Nickel transport rates from a growing Ni₅Ge₃/NiGe double layer

1. Problem

A nickel film reacts with germanium at fixed temperature. The stack is Ni | Ni₅Ge₃ | NiGe | Ge, and both germanides grow together.

Notation
• n₁, n₂: Ge atoms per area bound in Ni₅Ge₃ and in NiGe.
• J₁, J₂: Ni atoms per area and time crossing Ni₅Ge₃ and NiGe, positive towards Ge.
• r = n₂/n₁.

Premises
• Ni is the only mobile species, and its supply is unlimited.
• Both layers are stoichiometric and store no further Ni.
• J₁ = k₁/n₁ and J₂ = k₂/n₂, with constant k₁, k₂ > 0.
• Both layers start from zero thickness at t = 0 and grow at a fixed ratio r.

The following readings are made for this exercise and rounded to whole nm⁻².

t (s) | n₁ (nm⁻²) | n₂ (nm⁻²)
60 | 39 | 410
120 | 54 | 578
240 | 75 | 805
480 | 107 | 1150

Each n₁ has a relative standard error s₁ = 2 %, each n₂ has s₂ = 1 %. Rounding is included. All errors are independent; the times are free of error.

Find k₁, k₂ and g = k₂/k₁, with their standard errors.

2. Balances at the interfaces

At NiGe/Ge, each arriving Ni atom binds one Ge atom. This is where new Ge enters the germanides:

d(n₁ + n₂)/dt = J₂.

At Ni₅Ge₃/NiGe, the Ni surplus J₁ − J₂ turns NiGe into Ni₅Ge₃. Per Ge atom the Ni content rises from 1 to 5/3, which takes 2/3 of a Ni atom:

dn₁/dt = (3/2)(J₁ − J₂).

Subtract this from the first balance:

dn₂/dt = (5J₂ − 3J₁)/2.

Check: the bound Ni is M = (5/3)n₁ + n₂. The two rates give dM/dt = J₁, the Ni supplied.

3. The fixed ratio

Insert the flux laws, with n₂ = r n₁ and k₂ = g k₁:

dn₁/dt = (3k₁/2n₁)(1 − g/r),
dn₂/dt = (k₁/2n₁)(5g/r − 3).

The ratio then changes at the rate

dr/dt = (dn₂/dt − r dn₁/dt)/n₁ = −k₁ P(r)/(2r n₁²),
P(r) = 3r² + 3(1 − g)r − 5g.

A constant ratio requires P(r) = 0. Since P(0) = −5g < 0 and the leading coefficient is positive, there is one positive root:

r* = [3(g − 1) + √(9(g − 1)² + 60g)]/6.

P is negative below r* and positive above it, so r moves towards r* from either side. Also P(g) = −2g < 0, hence r* > g. Ni₅Ge₃ therefore grows at the fixed ratio.

Does r reach r* in the limit of long times? Take two layers of nonzero initial thickness and define s by ds = dt/n₁². Then dr/ds = −k₁P(r)/(2r), and r → r* as s → ∞. From

d(n₁²)/dt = 3k₁(1 − g/r) < 3k₁

it follows that n₁² < n₁(0)² + 3k₁t. The integral of dt/n₁² thus diverges at least logarithmically, and t → ∞ brings s → ∞. In between, r stays between its initial value and r*, so d ln(n₁²)/ds is bounded and n₁ cannot vanish at finite s.

4. Inversion of the model

From here on r denotes r*. Solve P(r) = 0 for g:

g = 3r(r + 1)/(3r + 5).

Therefore 1 − g/r = 2/(3r + 5), and integration of dn₁/dt from n₁ = 0 gives

n₁² = 6k₁t/(3r + 5), n₂ = r n₁.

Solve for k₁, then use k₂ = g k₁:

k₁ = n₁(5n₁ + 3n₂)/(6t),
k₂ = n₂(n₁ + n₂)/(2t).

The ratio of the layers fixes g. The separate values of k₁ and k₂ also need a time and the absolute amounts.

The difference between r and g is

r − g = 2r/(3r + 5).

It tends to 2/3 as r → ∞. Thus r/g → 1 for fast transport in NiGe, while the difference r − g does not vanish.

5. Fit to the readings

Both amounts grow as √t. Refer every reading to t₀ = 240 s:

Xᵢ = n₁(tᵢ)√(t₀/tᵢ), Yᵢ = n₂(tᵢ)√(t₀/tᵢ).

Let b₁, b₂ be the fitted amounts at t₀. To first order, a relative error is an error of the logarithm. Minimise

Q = Σ(ln Xᵢ − ln b₁)²/s₁² + Σ(ln Yᵢ − ln b₂)²/s₂².

Setting the derivatives to zero makes ln b₁ and ln b₂ the means of the logarithms. So b₁ and b₂ are geometric means:

b₁ = (X₁X₂X₃X₄)^(1/4) = 76.25 nm⁻²,
b₂ = (Y₁Y₂Y₃Y₄)^(1/4) = 813.9 nm⁻².

The minimum is Q = 4.1. Its expectation is 6, from eight readings less two fitted values. The scatter about the √t laws is therefore below the expectation from the stated errors.

The inversion gives

r = b₂/b₁ = 10.67,
g = 10.10,
k₁ = 149.5 nm⁻⁴ s⁻¹,
k₂ = 1509.3 nm⁻⁴ s⁻¹.

Since g > 1, NiGe passes more Ni than Ni₅Ge₃ does at equal Ge content per area. In the growing stack the fluxes are closer together: J₂/J₁ = g/r = 0.946. Since r > g, the larger Ge content of the NiGe layer more than offsets its larger k.

6. How the errors carry through

The mean of four independent logarithms has half the standard error of one:

e₁ = s₁/2 = 1.0 % for b₁,
e₂ = s₂/2 = 0.50 % for b₂.

Write δ for a small change. Differentiate the logarithms of the two inversion formulas at fixed t:

δ ln k₁ = [(3r + 10)/(3r + 5)] δ ln b₁ + [3r/(3r + 5)] δ ln b₂,
δ ln k₂ = [1/(r + 1)] δ ln b₁ + [(2r + 1)/(r + 1)] δ ln b₂.

Call the four coefficients c₁₁, c₁₂, c₂₁, c₂₂ in the order shown. The errors of b₁ and b₂ are independent, so

var(ln k₁) = c₁₁²e₁² + c₁₂²e₂²,
var(ln k₂) = c₂₁²e₁² + c₂₂²e₂²,
cov(ln k₁, ln k₂) = c₁₁c₂₁e₁² + c₁₂c₂₂e₂².

The relative standard errors are 1.21 % for k₁ and 0.961 % for k₂. Their correlation coefficient is 0.44. It is positive because all four coefficients are positive: a change in either amount shifts k₁ and k₂ in the same direction.

For g, differentiate g(r):

δ ln g = S (δ ln b₂ − δ ln b₁),
S = 1 + 2r/[(r + 1)(3r + 5)].

Here S = 1.049, and

σ(g)/g = S√(e₁² + e₂²) = 1.17 %.

The same value follows from var(ln k₁) + var(ln k₂) − 2cov(ln k₁, ln k₂). Dropping the covariance would give 1.55 %, which is too large.

Which reading matters most? In g, both logarithms enter with the same weight S. Since e₁ > e₂, the Ni₅Ge₃ amount contributes the larger part of the variance, a fraction e₁²/(e₁² + e₂²) = 0.80.

Taking g = r would shift the result by r − g = 0.577, or 4.9 standard errors of g. The correction is resolved by these data.

The correction r − g levels off towards 2/3 while the standard error of g keeps growing, and the two curves cross at r ≈ 58. Both are plotted against the layer ratio r, with the relative errors of b₁ and b₂ held at e₁ = 1.0 % and e₂ = 0.50 %. The inferred ratio lies well below the crossing, where the correction clearly exceeds the error.

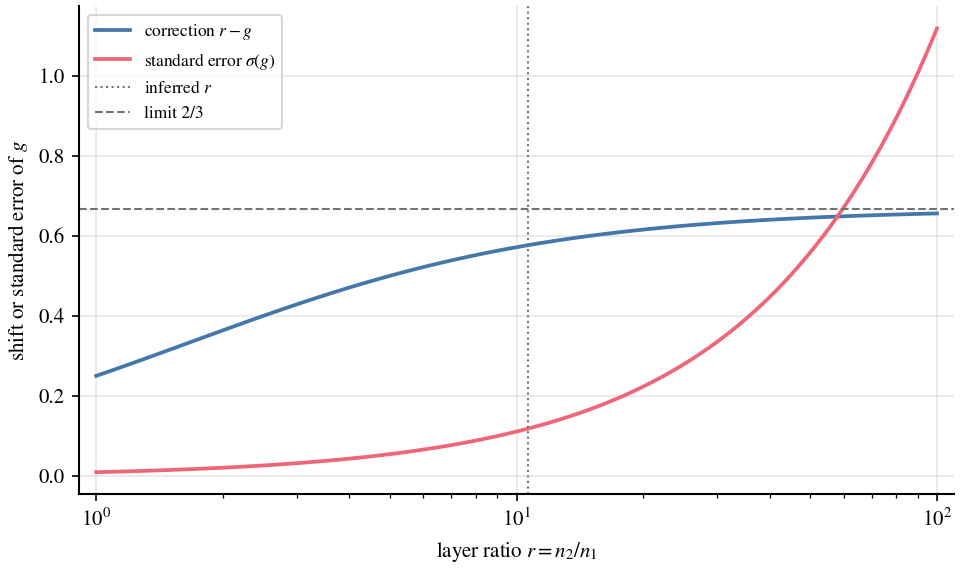

7. Errors common to all readings

Let a calibration error multiply every n₁ and n₂ by the same factor c. Then r and g are unchanged, while k₁ and k₂ are multiplied by c². The coefficients agree: c₁₁ + c₁₂ = 2 and c₂₁ + c₂₂ = 2.

Let every time be multiplied by a factor f. Then k₁ and k₂ are divided by f, and g is again unchanged.

An error in n₁ alone does not cancel. If every n₁ is too large by a small relative amount ε, the inferred g is too small by the relative amount Sε, to first order.

8. Totals instead of separate layers

Suppose the data were the total bound Ge, N = n₁ + n₂, and the total bound Ni, M = (5/3)n₁ + n₂. The layers follow from

n₁ = 3(M − N)/2, n₂ = (5N − 3M)/2.

Now n₁ is a difference of two quantities with the ratio N/M = g/r. Differentiation of r = n₂/n₁ gives

δ ln r = [(r + 1)(3r + 5)/(2r)] (δ ln N − δ ln M).

Multiply by S:

δ ln g = B (δ ln N − δ ln M), B = 1 + (r + 1)(3r + 5)/(2r).

At the inferred ratio B = 21.2. If N and M at t₀ each had the independent relative error e₂, the first-order error of g would be √2 B e₂ = 15 %. The separate amounts gave 1.2 %. For fast transport in NiGe, g is thus better determined here by resolving the thin Ni₅Ge₃ layer than by these totals.

9. Sensitivity to the starting ratio

The fit took r as fixed. Let the ratio instead deviate slightly from r*, on growth with n₁² = 6k₁t/(3r* + 5). Linearise dr/dt about r*:

t d(r − r*)/dt = −p (r − r*),
p = P′(r*)/[6(r* − g)] = (3r*² + 10r* + 5)/(4r*).

The deviation falls as t^(−p). The inferred ratio gives p = 10.6, so each doubling of the time divides a small deviation by 2^p = 1600.

10. Result

g = 10.10 ± 0.12
k₁ = 149.5 ± 1.8 nm⁻⁴ s⁻¹
k₂ = 1509.3 ± 14.5 nm⁻⁴ s⁻¹

The readings were made by adding scatter to the fixed-ratio solution for the assumed values g = 10 and k₁ = 150 nm⁻⁴ s⁻¹. The inferred g, k₁ and k₂ each lie within one standard error of the values used. They are parameters of this model system, not measured properties of nickel germanides.